\section*{Superexchange through an empty middle dot}

Two electrons in the outer dots of a linear triple dot have an exchange splitting even when no tunnelling term connects these dots and the dot between them is empty. This page derives that splitting in the three-site Hubbard model. We define it as $J=E_T-E_S$, where $E_T$ and $E_S$ are the lowest triplet and singlet energies, so that $J>0$ means a singlet ground state. At fourth order in the tunnelling the result is
\begin{equation}
J^{(4)}=\frac{4t_L^2t_R^2}{D^2}\left[\frac{1}{U}+\frac{2}{2D+U_m}\right].
\label{eq:result}
\end{equation}
Here $t_L$ and $t_R$ couple the left and right dots to the middle one, $D$ is the height of the middle level above the outer levels, and $U$ and $U_m$ are the outer and middle charging energies.

\subsection*{Premises and conventions}

The dots are labelled $L$, $M$, $R$, and a charge configuration is written $(n_L,n_M,n_R)$. The derivation rests on five premises.

\begin{enumerate}
\item The system holds two electrons. Each dot supplies one spatial orbital, and the three orbitals are orthonormal. For a silicon dot this orbital includes a fixed valley state; further orbital and valley states are not part of the model.
\item The two outer levels are equal and define the zero of energy. The middle level lies at $D>0$.
\item Two electrons on the same outer dot cost an additional energy $U>0$, and two on the middle dot cost $U_m\ge 0$. There is no repulsion and no direct exchange integral between different dots.
\item Tunnelling conserves spin and connects neighbouring dots, with no term between $L$ and $R$. There is no magnetic field and no spin--orbit coupling.
\item The tunnelling is weak in the sense that
\begin{equation}
4\tau<\Delta,\qquad \tau=\sqrt{t_L^2+t_R^2},\qquad \Delta=\min(D,U).
\label{eq:weak}
\end{equation}
\end{enumerate}

Let $c_{i\sigma}^\dagger$ create an electron of spin $\sigma$ on dot $i$, with $n_{i\sigma}=c_{i\sigma}^\dagger c_{i\sigma}$ and $n_i=n_{i\uparrow}+n_{i\downarrow}$. The first four premises give $H=H_0+V$ with
\begin{equation}
H_0=D\,n_M+U\,(n_{L\uparrow}n_{L\downarrow}+n_{R\uparrow}n_{R\downarrow})+U_m\,n_{M\uparrow}n_{M\downarrow},
\label{eq:H0}
\end{equation}
\begin{equation}
V=\sum_\sigma\left(t_L\,c_{L\sigma}^\dagger c_{M\sigma}+t_R\,c_{R\sigma}^\dagger c_{M\sigma}+\text{h.c.}\right).
\label{eq:V}
\end{equation}
The amplitudes $t_L$ and $t_R$ are matrix elements: a single electron shared by two resonant levels coupled by $t$ has a level splitting $2t$. We take both amplitudes to be nonzero. The phase of the left orbital can be chosen to absorb the phase of $t_L$, and that of the right orbital to absorb the phase of $t_R$. We therefore take both real and positive without loss of generality.

\subsection*{The two-electron states}

Three orbitals give six spin orbitals, and hence $\binom{6}{2}=15$ two-electron states. Since $H$ commutes with the total spin, it does not mix singlets with triplets, and it has the same matrix for each of the three triplet projections. It is enough to treat the singlets and the triplets with both spins up. With $|\mathrm{vac}\rangle$ the empty triple dot, define
\begin{equation}
\begin{aligned}
|S_{ij}\rangle&=\frac{1}{\sqrt2}\left(c_{i\uparrow}^\dagger c_{j\downarrow}^\dagger-c_{i\downarrow}^\dagger c_{j\uparrow}^\dagger\right)|\mathrm{vac}\rangle,\\
|T_{ij}\rangle&=c_{i\uparrow}^\dagger c_{j\uparrow}^\dagger|\mathrm{vac}\rangle .
\end{aligned}
\label{eq:states}
\end{equation}
These states are normalised for $i\ne j$. Anticommuting the creation operators gives $|S_{ji}\rangle=|S_{ij}\rangle$ and $|T_{ji}\rangle=-|T_{ij}\rangle$. For equal indices it gives
\begin{equation}
|S_{ii}\rangle=\sqrt2\,|2_i\rangle,\qquad |T_{ii}\rangle=0,
\label{eq:pauli}
\end{equation}
where $|2_i\rangle=c_{i\uparrow}^\dagger c_{i\downarrow}^\dagger|\mathrm{vac}\rangle$ is the normalised state with both electrons on dot $i$. Equation~\eqref{eq:pauli} is the Pauli principle for this model: a doubly occupied dot is a singlet and has no triplet partner.

The basis states and their energies under $H_0$ are as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
Configuration & Singlet & Triplet & Energy\\
\hline
$(1,0,1)$ & $|S_{LR}\rangle$ & $|T_{LR}\rangle$ & $0$\\
$(0,1,1)$ & $|S_{MR}\rangle$ & $|T_{MR}\rangle$ & $D$\\
$(1,1,0)$ & $|S_{LM}\rangle$ & $|T_{LM}\rangle$ & $D$\\
$(2,0,0)$ & $|2_L\rangle$ & none & $U$\\
$(0,2,0)$ & $|2_M\rangle$ & none & $W$\\
$(0,0,2)$ & $|2_R\rangle$ & none & $U$\\
\hline
\end{tabular}
\end{center}

We have introduced the abbreviation
\begin{equation}
W=2D+U_m,
\label{eq:W}
\end{equation}
in which $D$ appears twice because both electrons occupy the middle level. Six singlets and three triplets with three projections each make $6+9=15$ states, so the basis is complete. Within each spin sector the $(1,0,1)$ state is nondegenerate. Since $W>D$, every other state of the sector lies at least $\Delta$ above it.

\subsection*{Matrix elements of the tunnelling}

From Eq.~\eqref{eq:V} and the anticommutation relations,
\begin{equation}
\begin{aligned}
[V,c_{L\sigma}^\dagger]&=t_L\,c_{M\sigma}^\dagger,\qquad
[V,c_{R\sigma}^\dagger]=t_R\,c_{M\sigma}^\dagger,\\
[V,c_{M\sigma}^\dagger]&=t_L\,c_{L\sigma}^\dagger+t_R\,c_{R\sigma}^\dagger .
\end{aligned}
\label{eq:comm}
\end{equation}
To apply $V$ to a state of Eq.~\eqref{eq:states}, commute it through the two creation operators and use $V|\mathrm{vac}\rangle=0$. Each of the two site indices is replaced in turn according to Eq.~\eqref{eq:comm}. The order of the operators and their spin labels are unchanged, so no further signs arise. With $X$ standing for either $S$ or $T$,
\begin{equation}
\begin{aligned}
V|X_{LR}\rangle&=t_L|X_{MR}\rangle+t_R|X_{LM}\rangle,\\
V|X_{MR}\rangle&=t_L|X_{LR}\rangle+t_R|X_{RR}\rangle+t_R|X_{MM}\rangle,\\
V|X_{LM}\rangle&=t_R|X_{LR}\rangle+t_L|X_{LL}\rangle+t_L|X_{MM}\rangle .
\end{aligned}
\label{eq:action}
\end{equation}
The two sectors differ through Eq.~\eqref{eq:pauli}. For the triplet the terms with equal indices vanish, and in the order $T_{LR},T_{MR},T_{LM}$ the Hamiltonian is
\begin{equation}
H_T=\begin{pmatrix}0&t_L&t_R\\ t_L&D&0\\ t_R&0&D\end{pmatrix}.
\label{eq:HT}
\end{equation}
For the singlet each such term is a doubly occupied state with a factor $\sqrt2$. A single hop cannot connect two different doubly occupied states, and the remaining elements follow from hermiticity. In the order $S_{LR},S_{MR},S_{LM},2_L,2_M,2_R$,
\begin{equation}
H_S=\begin{pmatrix}
0&t_L&t_R&0&0&0\\
t_L&D&0&0&\sqrt2\,t_R&\sqrt2\,t_R\\
t_R&0&D&\sqrt2\,t_L&\sqrt2\,t_L&0\\
0&0&\sqrt2\,t_L&U&0&0\\
0&\sqrt2\,t_R&\sqrt2\,t_L&0&W&0\\
0&\sqrt2\,t_R&0&0&0&U
\end{pmatrix}.
\label{eq:HS}
\end{equation}
The upper left $3\times3$ block of $H_S$ equals $H_T$. A difference between the two energies therefore requires a visit to a doubly occupied state. Reaching one from $(1,0,1)$ takes two hops and returning takes two more, so the perturbation series must be carried to fourth order.

\subsection*{Perturbation theory to fourth order}

Work in one spin sector, call its $(1,0,1)$ state $|0\rangle$, and consider $H_0+\lambda V$, with $\lambda=1$ at the end.

\paragraph{Convergence.} By Eq.~\eqref{eq:comm}, the one-electron tunnelling matrix has the eigenvalues $0$ and $\pm\tau$. The two-electron eigenvalues of $V$ are sums of two of these, so $\|V\|\le2\tau$. Kato's theorem for Hermitian matrices states that the perturbation series of a simple eigenvalue, separated by at least $\Delta$ from the rest of the spectrum, converges for $|\lambda|\,\|V\|<\Delta/2$. Equation~\eqref{eq:weak} ensures this at $\lambda=1$. By Weyl's inequality no eigenvalue moves by more than $\|V\|$. The level that starts at zero thus remains the lowest of its sector, with a gap of at least $\Delta-4\tau$ to the next.

\paragraph{Odd orders.} Each hop changes $n_M$ by one. The unitary operator $(-1)^{n_M}$ therefore anticommutes with $V$, while it commutes with $H_0$ and with the total spin. It transforms $H_0+\lambda V$ into $H_0-\lambda V$ within each sector. The lowest eigenvalue is then an even function of $\lambda$, and all odd orders of the energy vanish.

\paragraph{Recursion.} Expand the eigenvalue and eigenvector as
\begin{equation}
E=\sum_{n\ge1}\lambda^nE_n,\qquad |\psi\rangle=\sum_{n\ge0}\lambda^n|\psi_n\rangle ,
\end{equation}
with $|\psi_0\rangle=|0\rangle$ and the normalisation $\langle0|\psi_n\rangle=0$ for $n\ge1$. The terms of order $\lambda^n$ in the Schr\"odinger equation give
\begin{equation}
H_0|\psi_n\rangle+V|\psi_{n-1}\rangle=\sum_{k=1}^{n}E_k|\psi_{n-k}\rangle .
\label{eq:order}
\end{equation}
Projecting on $\langle0|$ and using $H_0|0\rangle=0$ gives $E_n=\langle0|V|\psi_{n-1}\rangle$. To solve for the vectors, introduce the inverse of $H_0$ on the excited states,
\begin{equation}
G=\sum_{m\ne0}\frac{|m\rangle\langle m|}{\mathcal E_m},\qquad G|0\rangle=0,
\label{eq:G}
\end{equation}
where the $\mathcal E_m$ are the positive energies in the table of basis states. Applying $G$ to Eq.~\eqref{eq:order} for $n=1,2,3$, with $E_1=E_3=0$, gives
\begin{equation}
\begin{aligned}
|\psi_1\rangle&=-GV|0\rangle,\qquad |\psi_2\rangle=-GV|\psi_1\rangle,\\
|\psi_3\rangle&=-GV|\psi_2\rangle+E_2\,G|\psi_1\rangle .
\end{aligned}
\label{eq:vectors}
\end{equation}
Insert the last expression in $E_4=\langle0|V|\psi_3\rangle$ and use $\langle0|VG=-\langle\psi_1|$. This yields $E_4=\langle\psi_1|V|\psi_2\rangle-E_2\langle\psi_1|\psi_1\rangle$. Substituting $|\psi_2\rangle$, we obtain
\begin{equation}
\begin{aligned}
E_2&=\langle0|V|\psi_1\rangle,\\
E_4&=-\langle\psi_1|VGV|\psi_1\rangle-E_2\,\langle\psi_1|\psi_1\rangle .
\end{aligned}
\label{eq:E24}
\end{equation}
Both coefficients are thus fixed by the two vectors $|\psi_1\rangle$ and $V|\psi_1\rangle$.

\subsection*{The singlet and triplet energies}

The first line of Eq.~\eqref{eq:action} has the same form in both sectors, and both states on its right side have energy $D$. Hence
\begin{equation}
|\psi_1\rangle=-\frac{t_L|X_{MR}\rangle+t_R|X_{LM}\rangle}{D},\qquad
\langle\psi_1|\psi_1\rangle=\frac{\tau^2}{D^2}.
\label{eq:psi1}
\end{equation}
The norm $\tau^2/D^2$ is the mean occupation of the middle dot at lowest order. Applying $V$ once more, with the other two lines of Eq.~\eqref{eq:action}, gives
\begin{equation}
V|\psi_1\rangle=-\frac{\tau^2}{D}|X_{LR}\rangle-\frac{t_Lt_R}{D}\Big(|X_{LL}\rangle+2|X_{MM}\rangle+|X_{RR}\rangle\Big).
\label{eq:Vpsi1}
\end{equation}
The factor 2 arises because $(0,2,0)$ is reached along two paths: the left electron can enter the middle dot first, or the right one can. The two amplitudes are equal and add. Each doubly occupied outer dot is reached along one path, in which one electron crosses the whole array.

The first term of Eq.~\eqref{eq:Vpsi1} gives $E_2=-\tau^2/D$ in both sectors, so there is no splitting at second order. The last term of $E_4$ in Eq.~\eqref{eq:E24} is also common to both sectors and equals $\tau^4/D^3$.

\paragraph{Triplet.} The bracket in Eq.~\eqref{eq:Vpsi1} vanishes by Eq.~\eqref{eq:pauli}. What remains is proportional to $|0\rangle$ and is annihilated by $G$. Therefore
\begin{equation}
E_T=-\frac{\tau^2}{D}+\frac{\tau^4}{D^3}+O(t^6),
\label{eq:ET}
\end{equation}
where $O(t^6)$ denotes terms of total degree six or higher in $t_L$ and $t_R$.

The triplet problem can also be solved in closed form. In Eq.~\eqref{eq:HT} the normalised combination $(t_L|T_{MR}\rangle+t_R|T_{LM}\rangle)/\tau$ couples to $|T_{LR}\rangle$ with strength $\tau$, while the orthogonal combination is uncoupled and stays at $D$. The remaining $2\times2$ determinant gives
\begin{equation}
E_T(D-E_T)=-\tau^2,\qquad E_T=\frac{D-\sqrt{D^2+4\tau^2}}{2}.
\label{eq:ETclosed}
\end{equation}
Expanding the square root in $\tau^2$ reproduces Eq.~\eqref{eq:ET}.

\paragraph{Singlet.} The bracket in Eq.~\eqref{eq:Vpsi1} now equals $\sqrt2\,(|2_L\rangle+2|2_M\rangle+|2_R\rangle)$. By Eq.~\eqref{eq:G}, each of these orthonormal states contributes its squared amplitude divided by its energy:
\begin{equation}
\langle\psi_1|VGV|\psi_1\rangle=\frac{2t_L^2t_R^2}{D^2}\left(\frac1U+\frac4W+\frac1U\right).
\label{eq:sum}
\end{equation}
Equation~\eqref{eq:E24} then gives
\begin{equation}
E_S=-\frac{\tau^2}{D}+\frac{\tau^4}{D^3}-\frac{4t_L^2t_R^2}{D^2}\left(\frac1U+\frac2W\right)+O(t^6).
\label{eq:ES}
\end{equation}

\paragraph{Difference.} Subtracting Eq.~\eqref{eq:ES} from Eq.~\eqref{eq:ET} removes the common shifts and leaves
\begin{equation}
J=\frac{4t_L^2t_R^2}{D^2}\left[\frac1U+\frac{2}{2D+U_m}\right]+O(t^6).
\label{eq:J}
\end{equation}
This is Eq.~\eqref{eq:result}, established under the five premises. Both terms are positive, so at this order the singlet lies below the triplet.

\subsection*{Consequences}

\paragraph{Two channels.} The first term of Eq.~\eqref{eq:J} comes from $(2,0,0)$ and $(0,0,2)$, the second from $(0,2,0)$. To interpret the first, consider a single electron with amplitudes $u_L,u_M,u_R$ on the three dots. Its middle amplitude obeys $(E-D)u_M=t_Lu_L+t_Ru_R$. Inserting this in $Eu_L=t_Lu_M$ gives
\begin{equation}
Eu_L=-\frac{t_L^2u_L+t_Lt_Ru_R}{D-E}.
\end{equation}
For the two low-lying levels $E$ is of second order, so at that order the outer dots are coupled by $t_{\mathrm{eff}}=-t_Lt_R/D$. In a two-site model with this coupling, the singlet connects to each of two doubly occupied states with amplitude $\sqrt2\,t_{\mathrm{eff}}$, while the triplet is uncoupled. The second-order splitting is $4t_{\mathrm{eff}}^2/U$, which is the first term of Eq.~\eqref{eq:J}.

That two-site model has no $(0,2,0)$ state and misses the second term. The missing share of $J^{(4)}$ is
\begin{equation}
f=\frac{2/W}{1/U+2/W}=\frac{2U}{W+2U},
\label{eq:share}
\end{equation}
which exceeds one half when $2U>W$. In the limit $U\to\infty$ at fixed $W$, $J^{(4)}$ keeps the finite value $8t_L^2t_R^2/(D^2W)$.

\paragraph{Control by the middle level.} Differentiating Eq.~\eqref{eq:result} at fixed tunnel amplitudes and charging energies, with $\partial W/\partial D=2$, gives
\begin{equation}
\frac{\partial\ln J^{(4)}}{\partial\ln D}=-2-\frac{2D}{W}\,f .
\label{eq:slope}
\end{equation}
Since $0<f<1$ and $0<2D/W\le1$, this logarithmic slope lies between $-3$ and $-2$. Raising the middle level lowers the fourth-order splitting $J^{(4)}$ faster than $D^{-2}$ and more slowly than $D^{-3}$.

\paragraph{Spin dynamics.} Label each of the four lowest eigenstates by the $(1,0,1)$ spin state from which it develops as the tunnelling is turned on. This defines two spin-$1/2$ operators $\mathbf S_L$ and $\mathbf S_R$, in units of $\hbar$, on the space of these four states. The product $\mathbf S_L\cdot\mathbf S_R$ equals $1/4$ on a triplet and $-3/4$ on the singlet, so on this space the Hamiltonian is
\begin{equation}
H_{\mathrm{eff}}=E_T+J\left(\mathbf S_L\cdot\mathbf S_R-\tfrac14\right).
\label{eq:Heff}
\end{equation}
The states $|{\uparrow\downarrow}\rangle$ and $|{\downarrow\uparrow}\rangle$ are the normalised sum and difference of the triplet with zero projection and the singlet. After a time $s$ these two eigenstates have acquired a relative phase $Js/\hbar$. Starting from $|{\uparrow\downarrow}\rangle$, the probability of finding $|{\downarrow\uparrow}\rangle$ is
\begin{equation}
P(s)=\tfrac14\left|1-e^{iJs/\hbar}\right|^2=\sin^2\frac{Js}{2\hbar}.
\label{eq:swap}
\end{equation}
The spins are first fully swapped at $s_{\mathrm{swap}}=h/(2J)$.

\subsection*{The next order for equal tunnel amplitudes}

For $t_L=t_R=t$ we can derive the leading correction to Eq.~\eqref{eq:result}. Define
\begin{equation}
|p\rangle=\frac{|S_{MR}\rangle+|S_{LM}\rangle}{\sqrt2},\qquad
|q\rangle=\frac{|2_L\rangle+|2_R\rangle}{\sqrt2}.
\end{equation}
By Eq.~\eqref{eq:HS}, $V|p\rangle=\sqrt2\,t\,|S_{LR}\rangle+\sqrt2\,t\,|q\rangle+2t\,|2_M\rangle$, and $V$ maps each of the three states on the right to a multiple of $|p\rangle$. These four states span a space that is invariant under $H_0$ and $V$. It contains $|S_{LR}\rangle$, hence every $|\psi_n\rangle$, and hence the lowest singlet. With amplitudes $a_0,a_p,a_q,a_M$ on $|S_{LR}\rangle,|p\rangle,|q\rangle,|2_M\rangle$, the eigenvalue equations are
\begin{equation}
\begin{aligned}
E_S\,a_0&=\sqrt2\,t\,a_p,\\
(E_S-U)\,a_q&=\sqrt2\,t\,a_p,\\
(E_S-W)\,a_M&=2t\,a_p,\\
(E_S-D)\,a_p&=\sqrt2\,t\,(a_0+a_q)+2t\,a_M .
\end{aligned}
\label{eq:four}
\end{equation}
The state $|S_{LR}\rangle$ has zero mean energy and is not an eigenstate, so $E_S<0$ by the variational principle. The first three equations can therefore be solved for $a_0$, $a_q$ and $a_M$. The amplitude $a_p$ is nonzero, since otherwise all four would vanish. Substituting in the last equation and multiplying by $-E_S/a_p$ gives
\begin{equation}
\begin{aligned}
&E_S\left[D-E_S-\Sigma(E_S)\right]=-2t^2,\\
&\Sigma(E)=\frac{2t^2}{U-E}+\frac{4t^2}{W-E}.
\end{aligned}
\label{eq:secular}
\end{equation}
Since $\tau^2=2t^2$, the triplet equation~\eqref{eq:ETclosed} is the same equation without $\Sigma$. Subtracting one from the other gives $(E_T-E_S)(D-E_T-E_S)=-E_S\Sigma(E_S)$, that is,
\begin{equation}
J=\frac{-E_S\,\Sigma(E_S)}{D-E_S-E_T}.
\label{eq:Jfull}
\end{equation}
No series has been truncated in this relation. Both energies are negative, so $-E_S$, $\Sigma(E_S)$ and the denominator are all positive. For equal amplitudes, $J>0$ therefore holds throughout the range of Eq.~\eqref{eq:weak}.

To expand Eq.~\eqref{eq:Jfull}, define
\begin{equation}
K_1=\frac1U+\frac2W,\qquad K_2=\frac1{U^2}+\frac2{W^2}.
\end{equation}
The expansion of $-E_S$ is Eq.~\eqref{eq:ES}. In the other two factors we insert the leading value $-2t^2/D$ of both energies:
\begin{equation}
\begin{aligned}
-E_S&=\frac{2t^2}{D}\left[1-\frac{2t^2}{D^2}+\frac{2t^2K_1}{D}+O(t^4)\right],\\
\Sigma(E_S)&=2t^2K_1\left[1-\frac{2t^2K_2}{DK_1}+O(t^4)\right],\\
D-E_S-E_T&=D\left[1+\frac{4t^2}{D^2}+O(t^4)\right].
\end{aligned}
\end{equation}
The prefactors combine to $4t^4K_1/D^2$, which is Eq.~\eqref{eq:result} for equal amplitudes. Collecting the terms of order $t^2$ in the brackets gives
\begin{equation}
\begin{aligned}
J&=J^{(4)}\left[1+\delta+O(t^4)\right],\\
\delta&=-\frac{6t^2}{D^2}+\frac{2t^2K_1}{D}-\frac{2t^2K_2}{DK_1}.
\end{aligned}
\label{eq:delta}
\end{equation}
Thus $J^{(4)}\delta$ is the sixth-order term of the splitting.

\subsection*{Numerical illustration}

Consider a model of a linear Si/SiGe triple dot with $t_L=t_R=$ 30~$\mu$eV and $D=$ 300~$\mu$eV. For the charging energies we assume $U=$ 2~meV and $U_m=$ 1.5~meV. The results below rest on these assumed values and on the premise of one orbital per dot, and they are properties of the model.

The weak-tunnelling condition~\eqref{eq:weak} is met, since $4\tau=$ 170~$\mu$eV is below $\Delta=D$. The $(0,2,0)$ state lies at $W=$ 2.1~meV. At lowest order the middle dot has a mean occupation of 0.020, the effective coupling of the outer dots is $|t_{\mathrm{eff}}|=$ 3.0~$\mu$eV, and singlet and triplet are both lowered by $\tau^2/D=$ 6.0~$\mu$eV.

In Eq.~\eqref{eq:result} the doubly occupied outer dots contribute 18.0~neV and the doubly occupied middle dot contributes 34.3~neV. Their sum is $J^{(4)}=$ 52.3~neV. The middle channel is the larger one, with the share $f=$ 0.656. The logarithmic slope of $J^{(4)}$ with respect to $D$, from Eq.~\eqref{eq:slope}, is −2.19.

The three terms of $\delta$ in Eq.~\eqref{eq:delta} are -0.0600, 0.0087 and -0.0029, in the order written, and give $\delta=$ -0.0542. Numerical diagonalisation of Eqs.~\eqref{eq:HT} and \eqref{eq:HS} gives $E_T=$ −5.8846~$\mu$eV and $E_S=$ −5.9342~$\mu$eV. The three values of the splitting are compared below.

\begin{center}
\begin{tabular}{lcc}
\hline
Evaluation & $J$ (neV) & $J/h$ (MHz)\\
\hline
Fourth order, $J^{(4)}$ & 52.29 & 12.64\\
Through sixth order, $J^{(4)}(1+\delta)$ & 49.45 & 11.96\\
Diagonalisation & 49.61 & 12.00\\
\hline
\end{tabular}
\end{center}

The fourth-order formula lies 5.4\,\% above the diagonalisation result, and including the sixth-order term reduces the magnitude of the difference to 0.32\,\%. With the splitting from the diagonalisation, Eq.~\eqref{eq:swap} gives a swap of the two outer spins across the empty dot in $s_{\mathrm{swap}}=$ 41.7~ns.

The splitting falls steeply as the middle level is raised, and $J^{(4)}$ approaches the diagonalisation result from above. The figure shows both against $D$, together with the two terms of Eq.~\eqref{eq:result}, at fixed $t_L=t_R=$ 30~$\mu$eV, $U=$ 2~meV and $U_m=$ 1.5~meV. The doubly occupied middle dot gives the larger term up to $D=$ 1.25~meV, where $W=2U$, and the doubly occupied outer dots give the larger term beyond it.

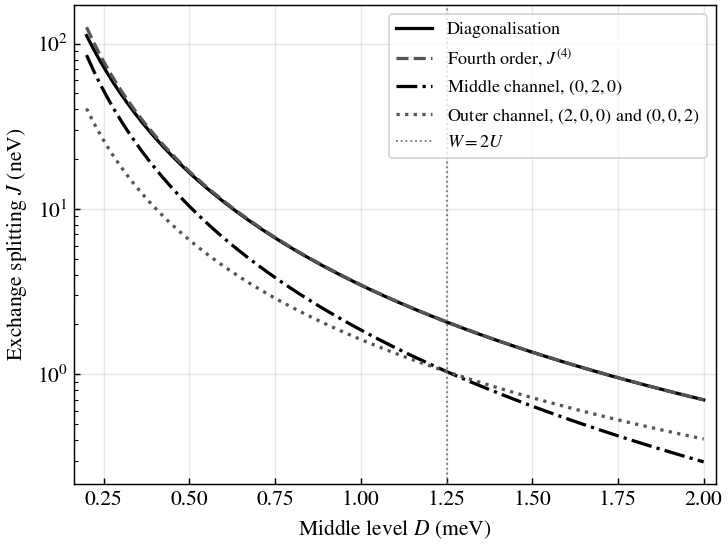

